# Transient of a level that emits to both bands

## Premises and conventions

I consider an acceptor level of density $N_t$ in the depletion layer of an n-type semiconductor. A filled level carries the charge $-q$, an empty one is neutral, and $q>0$ is the elementary charge. Let $n_t(t)$ be the density of filled levels. I use these premises:

1. Inside the layer the free-carrier densities are zero, so nothing is captured from the bands.
2. A filled level emits its electron to the conduction band with probability $e_n$ per unit time.
3. An empty level emits a hole to the valence band with probability $e_p$ per unit time. This is the same event as the transfer of a valence electron into the level, so it fills the level.
4. $e_n$ and $e_p$ are positive, constant in time and equal at all points of the layer.
5. At $t=0$ every level is filled: $n_t(0)=N_t$.

## The rate equation and its solution

Electron emission acts on the $n_t$ filled levels, and hole emission on the $N_t-n_t$ empty ones. Electron emission lowers $n_t$ and hole emission raises it:

$$\frac{dn_t}{dt}=-e_n n_t+e_p(N_t-n_t)=e_pN_t-(e_n+e_p)\,n_t .$$

The two rates add in the coefficient of $n_t$ because each filling event also removes an empty level that could have been filled later. I write

$$\lambda=e_n+e_p .$$

The steady density $n_\infty$ follows from setting the derivative to zero:

$$n_\infty=N_t\,\frac{e_p}{e_n+e_p}.$$

Now I measure the occupancy from this value, $\delta=n_t-n_\infty$. Since $e_pN_t=\lambda n_\infty$, the rate equation becomes

$$\frac{d\delta}{dt}=\lambda n_\infty-\lambda(n_\infty+\delta)=-\lambda\delta ,
\qquad \delta(t)=\delta(0)\,e^{-\lambda t}.$$

The initial condition gives the amplitude:

$$\delta(0)=N_t-N_t\frac{e_p}{e_n+e_p}=N_t\frac{e_n}{e_n+e_p}.$$

The complete transient is therefore

$$\boxed{\,n_t(t)=\frac{N_t}{e_n+e_p}\left[e_p+e_n\,e^{-(e_n+e_p)t}\right]\,}$$

The relaxation rate is the sum of both emission rates, while the amplitude is the fraction $e_n/(e_n+e_p)$ of the level density.

In the steady state the level still emits. Electrons leave for the conduction band at the rate per volume

$$e_n n_\infty=N_t\frac{e_ne_p}{e_n+e_p},$$

and holes leave for the valence band at $e_p(N_t-n_\infty)$, which has the same value. The occupancy is constant because these two flows are equal.

## What one transient determines

Let $A_f=N_te_n/\lambda$ be the amplitude after complete filling. The product of amplitude and rate is

$$A_f\lambda=N_te_n=-\left.\frac{dn_t}{dt}\right|_{t=0}.$$

This initial slope does not contain $e_p$, because no level is empty at $t=0$. The pair $(A_f,\lambda)$ fixes the product $N_te_n$, but it does not fix the three unknowns $N_t$, $e_n$ and $e_p$ separately.

A second preparation closes the set. If all levels at a fixed point inside the layer start empty, then $\delta(0)=-n_\infty$. The rate is again $\lambda$, and the size of the change is $A_e=N_te_p/\lambda$. Adding the two amplitudes gives

$$N_t=A_f+A_e,\qquad e_n=\lambda\frac{A_f}{A_f+A_e},\qquad e_p=\lambda\frac{A_e}{A_f+A_e}.$$

## From occupancy to capacitance

For the electrical signal I add further premises. The junction is one-sided with area $A$, and the whole band bending $V$ (in volts) falls across the n-type side and is held constant. The shallow donors have uniform density $N_d>N_t$ and are ionised. The layer has a sharp edge at $x=W$. Beyond it the material is neutral and its acceptor levels are filled. The permittivity is $\varepsilon$.

The field vanishes at $W$, so Gauss's law gives its magnitude at $x$ as $\varepsilon^{-1}\int_x^W\rho(s)\,ds$. Integrating over the layer and exchanging the order of integration, I get

$$V=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx .$$

First I need the capacitance for a given $W$. The probe voltage varies so fast that $n_t$ is frozen during a cycle. A small increase $dV$ moves the edge by $dW$ and uncovers the charge density $\rho_e=q(N_d-N_t)$, since the levels there are still filled. Then

$$dV=\frac{W\rho_e\,dW}{\varepsilon},\qquad dQ=A\rho_e\,dW,\qquad C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}.$$

Next I need $W(t)$. With a uniform occupancy, $\rho=q(N_d-n_t)$ and

$$V=\frac{q(N_d-n_t)W^2}{2\varepsilon}.$$

The filled start makes $n_t$ fall, so $W$ falls at constant $V$. Every point inside the layer at time $t$ has thus been inside since $t=0$ and has the same emission history. This justifies the uniform occupancy. Eliminating $W$,

$$C^2(t)=\frac{\varepsilon qA^2}{2V}\,[N_d-n_t(t)].$$

The square of the capacitance is linear in $n_t$, so it relaxes with the single rate $\lambda$. Dividing by the final value $C_\infty^2$ removes the area, permittivity and band bending:

$$1-\frac{C^2(t)}{C_\infty^2}=\frac{n_t(t)-n_\infty}{N_d-n_\infty}
=\frac{N_te_n\,e^{-(e_n+e_p)t}}{N_d(e_n+e_p)-N_te_p}.$$

The left side is positive, so the capacitance rises towards $C_\infty$.

## Emission rates from detailed balance

To put numbers in, I connect $e_n$ and $e_p$ to the level position. I assume that the rates in the layer equal those in thermal equilibrium at the same temperature $T$. Let $c_n$ and $c_p$ be the capture coefficients, $E_c$ and $E_v$ the band edges, and $N_c$ and $N_v$ the effective densities of states. I define $E_t$ as the Fermi energy at which half the levels are filled, which absorbs the degeneracy ratio. The equilibrium filled fraction is then

$$f=\frac1{1+\exp[(E_t-E_F)/k_BT]},\qquad \frac{1-f}{f}=\exp\frac{E_t-E_F}{k_BT}.$$

Detailed balance equates capture and emission for each band separately:

$$c_n n(1-f)=e_nf,\qquad c_ppf=e_p(1-f).$$

For nondegenerate carriers, $n=N_ce^{-(E_c-E_F)/k_BT}$ and $p=N_ve^{-(E_F-E_v)/k_BT}$. The Fermi energy cancels in both rates:

$$e_n=c_nN_c\,e^{-(E_c-E_t)/k_BT},\qquad e_p=c_pN_v\,e^{-(E_t-E_v)/k_BT}.$$

## Numerical illustration

I model the gold acceptor in silicon at 300 K by one level near midgap. The band gap is 1.12 eV (compiled value, Wing 2021). The remaining material parameters are assumed:

- $E_c-E_t$ = 0.55 eV, which leaves $E_t-E_v$ = 0.57 eV
- $N_c$ = 3 × 10¹⁹ cm$^{-3}$ and $N_v$ = 3 × 10¹⁹ cm$^{-3}$
- $c_n$ = 5 × 10⁻⁹ cm$^3$/s and $c_p$ = 2 × 10⁻⁸ cm$^3$/s

The sample of the exercise has $N_d$ = 10¹⁵ cm$^{-3}$ and $N_t$ = 10¹⁴ cm$^{-3}$. The formulas give:

| Quantity | Model value |
|---|---|
| $e_n$ | 86.4 s$^{-1}$ |
| $e_p$ | 159 s$^{-1}$ |
| $\lambda=e_n+e_p$ | 246 s$^{-1}$ |
| $1/\lambda$ | 4.07 ms |
| Amplitude $N_te_n/\lambda$ | 3.51 × 10¹³ cm$^{-3}$ |
| Steady density $n_\infty$ | 6.49 × 10¹³ cm$^{-3}$ |
| $(C_\infty-C(0))/C_\infty$ | 1.90 % |

In this model hole emission is the faster process, so less than half of the levels end up empty. If I set $e_p=0$ in the analysis, I would take the amplitude for the level density and obtain 0.351 of the true $N_t$. I would also take $\lambda$ for $e_n$. With $c_n$ and $N_c$ known, this would place the level too close to the conduction band by

$$k_BT\ln\frac{e_n+e_p}{e_n},$$

which is 27.0 meV here.

The level depth $E_c-E_t$ is varied in the plot of the two emission rates and their sum, with $T$ = 300 K, a band gap of 1.12 eV and the listed capture coefficients and densities of states held fixed. The relaxation rate $\lambda$ follows $e_n$ for levels nearer the conduction band and $e_p$ for deeper ones, and it is smallest where the two rates are equal. The level in the table lies close to this crossing, on the side where hole emission is faster, so neither rate can be neglected there.

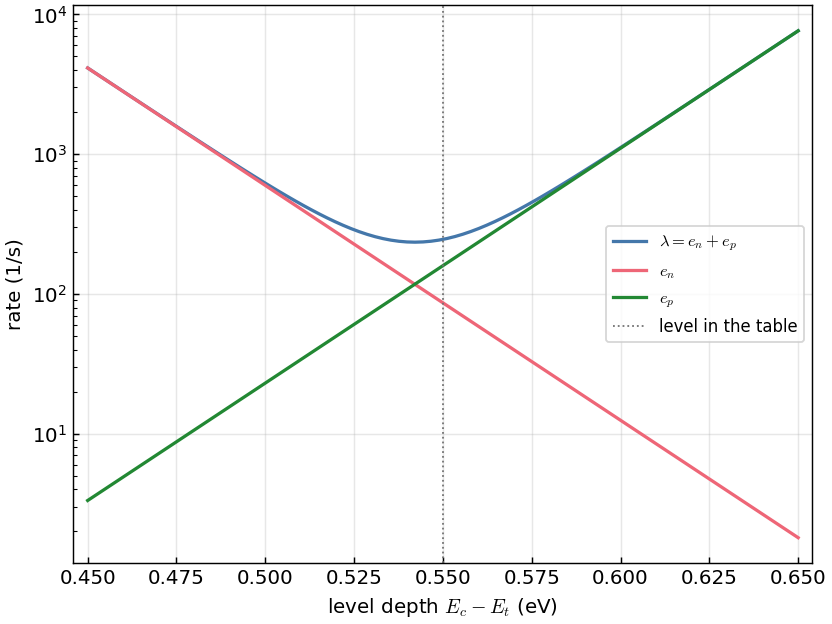

